# Reaction order and apparent activation energy from the free-site fraction

**Lecturer:** We want two slopes of the growth rate: one against hydride flux, one against inverse temperature. Both follow from the fraction $v$ of surface sites that are free. Here are the premises.

1. The surface has $N$ sites per area, with $N$ independent of temperature and composition. A site is either free or holds one hydrogen atom, so the hydrogen coverage is $\theta=1-v$.
2. A hydride molecule, SiH$_4$ or GeH$_4$, adsorbs in a step that needs two neighbouring free sites. Sites are occupied independently of one another, so a given pair is free with probability $v^2$.
3. After that step the molecule breaks up quickly and irreversibly. Its Si or Ge atom joins the film, and its four hydrogen atoms end up on surface sites.
4. Hydrogen leaves as H$_2$, at a rate of first order in $\theta$. The constant $k$ counts lost atoms: $kN\theta$ hydrogen atoms leave per area and time.
5. Hydrogen has no other source or sink, and the surface is in steady state.

Start with silicon alone. Let $F$ be the flux of SiH$_4$ molecules onto the surface, and $S$ the probability that an arriving molecule reacts on a fully bare surface. The number of atoms added to the film per area and time is

$$R=SFv^2 .$$

**Student:** I object already. Four hydrogen atoms need four sites. Why is it not $v^4$?

**Lecturer:** Because of premise 3. The power of $v$ in the rate counts the free sites needed by the step that decides whether the molecule stays. That step needs two. The later steps are fast and irreversible, so every molecule that passes the first step completes them, and they put no further factor into $R$. The four atoms do enter the hydrogen balance, as a factor 4:

$$4SFv^2=kN(1-v).$$

The left side is hydrogen supplied, the right side hydrogen removed.

**Student:** Does that equation fix $v$? It is quadratic, so there could be two answers.

**Lecturer:** Divide by $kN$ and define the dimensionless load

$$a=\frac{4SF}{kN},\qquad\text{so that}\qquad av^2+v-1=0 .$$

For $v>0$ the left side increases with $v$. It is $-1$ at $v=0$ and $a>0$ at $v=1$, so there is one root between 0 and 1:

$$v=\frac{-1+\sqrt{1+4a}}{2a}=\frac{2}{1+\sqrt{1+4a}} .$$

The second form follows on multiplying numerator and denominator by $1+\sqrt{1+4a}$.

The root is also stable. Away from steady state, supply minus removal gives $N\,d\theta/dt=4SFv^2-kN(1-v)$. Since $d\theta/dt=-dv/dt$,

$$\frac{dv}{dt}=-k\,(av^2+v-1).$$

If $v$ lies above the root, it falls; if below, it rises.

## The two slopes from one differential

**Student:** The rate is $SFv^2$. I see one factor of $F$, so why is the order not one?

**Lecturer:** Because $v$ responds to $F$. More flux brings more hydrogen, which closes sites. To count that response, take the logarithm of the balance:

$$\ln 4+\ln S+\ln F+2\ln v=\ln k+\ln N+\ln(1-v).$$

Now change $S$, $F$ and $k$ by small amounts. The constants drop out. Since $d\ln(1-v)=-dv/(1-v)=-\dfrac{v}{1-v}\,d\ln v$, we get

$$\left(2+\frac{v}{1-v}\right)d\ln v=d\ln k-d\ln S-d\ln F .$$

The bracket equals $(2-v)/(1-v)$, hence

$$d\ln v=\frac{1-v}{2-v}\,\bigl(d\ln k-d\ln S-d\ln F\bigr).$$

Put this into $d\ln R=d\ln S+d\ln F+2\,d\ln v$:

$$d\ln R=\left[1-\frac{2(1-v)}{2-v}\right](d\ln S+d\ln F)+\frac{2(1-v)}{2-v}\,d\ln k .$$

The square bracket simplifies to

$$\frac{2-v-2+2v}{2-v}=\frac{v}{2-v}\equiv q .$$

The other coefficient is therefore $1-q$, and

$$d\ln R=q\,(d\ln S+d\ln F)+(1-q)\,d\ln k. \tag{1}$$

**Student:** And the order is the coefficient of $d\ln F$?

**Lecturer:** Yes. The order is defined as the logarithmic slope at fixed temperature. Then $S$ and $k$ do not change, and equation (1) gives

$$\boxed{\left(\frac{\partial\ln R}{\partial\ln F}\right)_T=q=\frac{v}{2-v}}$$

For the activation energy let $\beta=1/(k_BT)$ and define

$$E=-\left(\frac{\partial\ln R}{\partial\beta}\right)_F,\qquad E_{\rm ads}=-\frac{d\ln S}{d\beta},\qquad E_{\rm des}=-\frac{d\ln k}{d\beta}.$$

The flux is held fixed, so $d\ln F=0$. Dividing equation (1) by $-d\beta$ gives

$$\boxed{E=(1-q)\,E_{\rm des}+q\,E_{\rm ads}}$$

**Student:** You are differentiating an atom count. I was asked for a growth rate in thickness per time.

**Lecturer:** That is $R/n$, where $n$ is the number of film atoms per volume. With $n$ taken as constant at fixed composition, it adds a constant to $\ln R$ and leaves both slopes unchanged.

## Are the weights right?

**Student:** I would have guessed different weights. A fraction $\theta$ of the sites is blocked and a fraction $v$ is free. Why not $E=\theta E_{\rm des}+vE_{\rm ads}$?

**Lecturer:** That is the answer to a different premise, adsorption on one site. Replace $v^2$ by $v$ in both the rate and the balance. The same differentiation gives

$$\left(1+\frac{v}{1-v}\right)d\ln v=-d\ln F\quad\Rightarrow\quad d\ln v=-(1-v)\,d\ln F$$

at fixed temperature, and the order is $1-(1-v)=v$. With two sites, the rate responds to $v$ twice as strongly, and the order drops to $v/(2-v)$. For $0<v<1$ the denominator exceeds 1, so this is smaller than $v$.

**Student:** Then consider high coverage. Hydrogen desorption limits growth there, so shouldn't $E$ simply be $E_{\rm des}$?

**Lecturer:** That is the limit $v\to0$. At finite $v$ there is a correction, and you can see its origin by writing the rate from the removal side of the balance:

$$R=\tfrac14 kN(1-v).$$

The factor $k$ contributes $E_{\rm des}$. The factor $1-v$ contributes too, because coverage changes with temperature. At fixed flux,

$$\frac{d\ln v}{d\beta}=\frac{1-v}{2-v}\,(E_{\rm ads}-E_{\rm des}),$$

so that

$$E=E_{\rm des}-\frac{d\ln(1-v)}{d\beta}=E_{\rm des}+\frac{v}{1-v}\,\frac{d\ln v}{d\beta}=E_{\rm des}-q\,(E_{\rm des}-E_{\rm ads}).$$

This is the boxed energy again, reached from the other side of the balance. If $E_{\rm des}>E_{\rm ads}$, heating thins the hydrogen layer. The amount available to desorb falls while $k$ rises, and the apparent energy lies below $E_{\rm des}$.

**Student:** Can I get $q$ without first solving for $v$?

**Lecturer:** Yes. With $s=\sqrt{1+4a}$ we have $v=2/(1+s)$ and $2-v=2s/(1+s)$. The ratio is

$$q=\frac{1}{\sqrt{1+4a}} .$$

Both limits are now visible. For $a\to\infty$, $q\to0$ and $E\to E_{\rm des}$, while $R\to kN/4$ no longer depends on flux. For $a\to0$, $q\to1$ and $E\to E_{\rm ads}$. You can also invert the order to find the free-site fraction: $v=2q/(1+q)$.

## What "fixed composition" means

**Student:** Suppose I add germane. Then there are two reaction probabilities, and $k$ depends on the germanium fraction $x$. Does the result survive?

**Lecturer:** It does at fixed $x$, with a definite meaning for $E_{\rm ads}$. Let $F$ be the total hydride flux and $y$ the germane fraction of it. Write $S_{\rm Si}$ and $S_{\rm Ge}$ for the reaction probabilities of the two hydrides on the bare surface. Both molecules bring four hydrogen atoms and need two sites, so

$$R=\bar S F v^2,\qquad \bar S=(1-y)S_{\rm Si}+yS_{\rm Ge},\qquad x=\frac{yS_{\rm Ge}}{\bar S}.$$

The factor $v^2$ has cancelled from $x$. At fixed temperature, scaling both fluxes together keeps $y$, hence $x$, hence $k$. The order is again $q$, now in the total flux.

**Student:** But when I change the temperature, $S_{\rm Ge}/S_{\rm Si}$ can change, and then $x$ drifts.

**Lecturer:** So $y$ must be readjusted to hold $x$, with $F$ kept fixed. From the definition of $x$, $y=x\bar S/S_{\rm Ge}$ and $1-y=(1-x)\bar S/S_{\rm Si}$. Adding these gives

$$\frac1{\bar S}=\frac{x}{S_{\rm Ge}}+\frac{1-x}{S_{\rm Si}} .$$

Differentiate at fixed $x$ and multiply by $-\bar S$:

$$d\ln\bar S=y\,d\ln S_{\rm Ge}+(1-y)\,d\ln S_{\rm Si}.$$

Let $E_{\rm Si}$ and $E_{\rm Ge}$ be the adsorption energies of the two hydrides, defined as before from $S_{\rm Si}$ and $S_{\rm Ge}$. Then

$$E_{\rm ads}=(1-y)E_{\rm Si}+yE_{\rm Ge}.$$

The weights are the gas fractions. Equation (1) holds with $\bar S$ in place of $S$, and $E_{\rm des}$ is the slope of $\ln k$ at the same fixed $x$. The boxed energy follows unchanged.

## Two objections about the experiment

**Student:** My controller holds pressure, not flux.

**Lecturer:** Then add the temperature dependence of the flux. For an ideal gas of molecular mass $m$ at partial pressure $p$, in equilibrium at the surface temperature, kinetic theory gives $F=p/\sqrt{2\pi mk_BT}$. At fixed $p$ this varies as $\beta^{1/2}$, so $d\ln F=d\beta/(2\beta)$. Equation (1) then gives, for silane alone,

$$E_p=E-\tfrac12\,q\,k_BT .$$

**Student:** I also measure at separate temperatures and draw a straight line. You gave me a slope at one point.

**Lecturer:** Let us find the curvature. Take silicon, with constant $E_{\rm ads}$ and $E_{\rm des}$, fixed flux, and $\Delta=E_{\rm des}-E_{\rm ads}$. Since $a\propto S/k$, $d\ln a/d\beta=\Delta$. From $q=(1+4a)^{-1/2}$,

$$\frac{dq}{d\ln a}=-\frac{2a}{(1+4a)^{3/2}}=-\tfrac12\,q\,(1-q^2),$$

where $4a=q^{-2}-1$ was used. Since $E=E_{\rm des}-q\Delta$,

$$\frac{dE}{d\beta}=-\Delta\,\frac{dq}{d\beta}=\tfrac12\Delta^2q\,(1-q^2).$$

For $\Delta\ne0$ this is positive: the apparent energy rises on cooling. A line through two temperatures therefore returns an average of $E$ over the interval in $\beta$ between them.

## Silicon from silane at 550 °C

**Student:** Now put numbers in. I want to see high hydrogen coverage come out, not go in.

**Lecturer:** Then we specify the flux and the rate constants, and solve for $v$. The system is a model silicon surface with $x=0$. The silane flux is set to 2 × 10¹⁹ cm⁻² s⁻¹. The kinetic parameters are assumed:

- site density $N$ = 7 × 10¹⁴ cm⁻²;
- desorption constant $k=\nu e^{-\beta E_{\rm des}}$, with $\nu$ = 10¹⁵ s⁻¹ and $E_{\rm des}$ = 2.5 eV;
- reaction probability $S=S_0e^{-\beta E_{\rm ads}}$, with $S_0$ = 0.01 and $E_{\rm ads}$ = 0.2 eV.

At $T$ = (550 + 273.15) K = 823.15 K these give $k$ = 0.494 s⁻¹ and $S$ = 5.96 × 10⁻⁴. The load is $a$ = 138, and the quadratic yields

| Quantity | Value |
|---|---|
| free-site fraction $v$ | 0.0816 |
| hydrogen coverage $\theta$ | 0.918 |
| reaction order $q$ | 0.0425 |
| apparent activation energy $E$ | 2.402 eV |
| film atoms added per site and time, $R/N$ | 0.113 s⁻¹ |

**Student:** So the coverage is high, and the order should be small. What happens if I double the silane flux?

**Lecturer:** Solve the quadratic again with $2a$. The growth rate is multiplied by 1.025. Using the initial order throughout would give $2^q$ = 1.030. The true factor is smaller because $q$ falls as $a$ rises.

**Student:** And the energy? I would rather trust two growth rates than a derivative.

**Lecturer:** Compute the full rate 10 K below and 10 K above the set temperature, at the same flux. The two-point energy

$$E_{12}=\frac{k_B\ln(R_2/R_1)}{1/T_1-1/T_2}$$

is 2.402 eV, against 2.402 eV from the boxed formula. Holding the silane pressure instead of the flux would lower the local value by $\tfrac12qk_BT$ = 1.51 meV.

**Student:** If I had called the measured energy $E_{\rm des}$, how wrong would I have been?

**Lecturer:** By $q(E_{\rm des}-E_{\rm ads})$ = 0.0978 eV in this model. To correct for it, measure the order $q$ at the same temperature and flux, and solve the boxed energy for the desorption part:

$$E_{\rm des}=\frac{E-qE_{\rm ads}}{1-q}.$$

With the values above this returns 2.50 eV, the desorption energy assumed at the start.

At what temperature does hydrogen desorption cease to control growth in this model? The plot shows $R/N$ against inverse temperature at the fixed silane flux of 2 × 10¹⁹ cm⁻² s⁻¹, with the other parameters as above, together with the limits $k/4$ and $SF/N$. The limits cross at 697 °C, and around that temperature the full rate bends from the steep desorption line, near which the set temperature lies, to the shallow adsorption line.

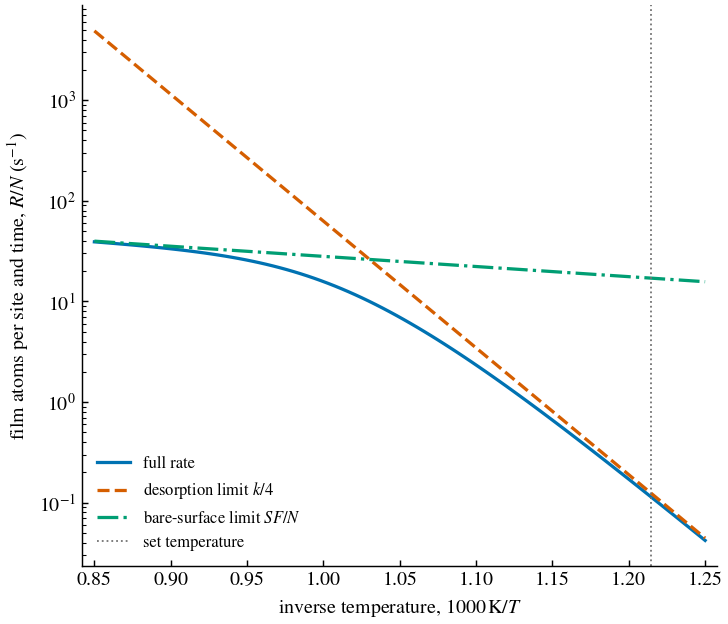

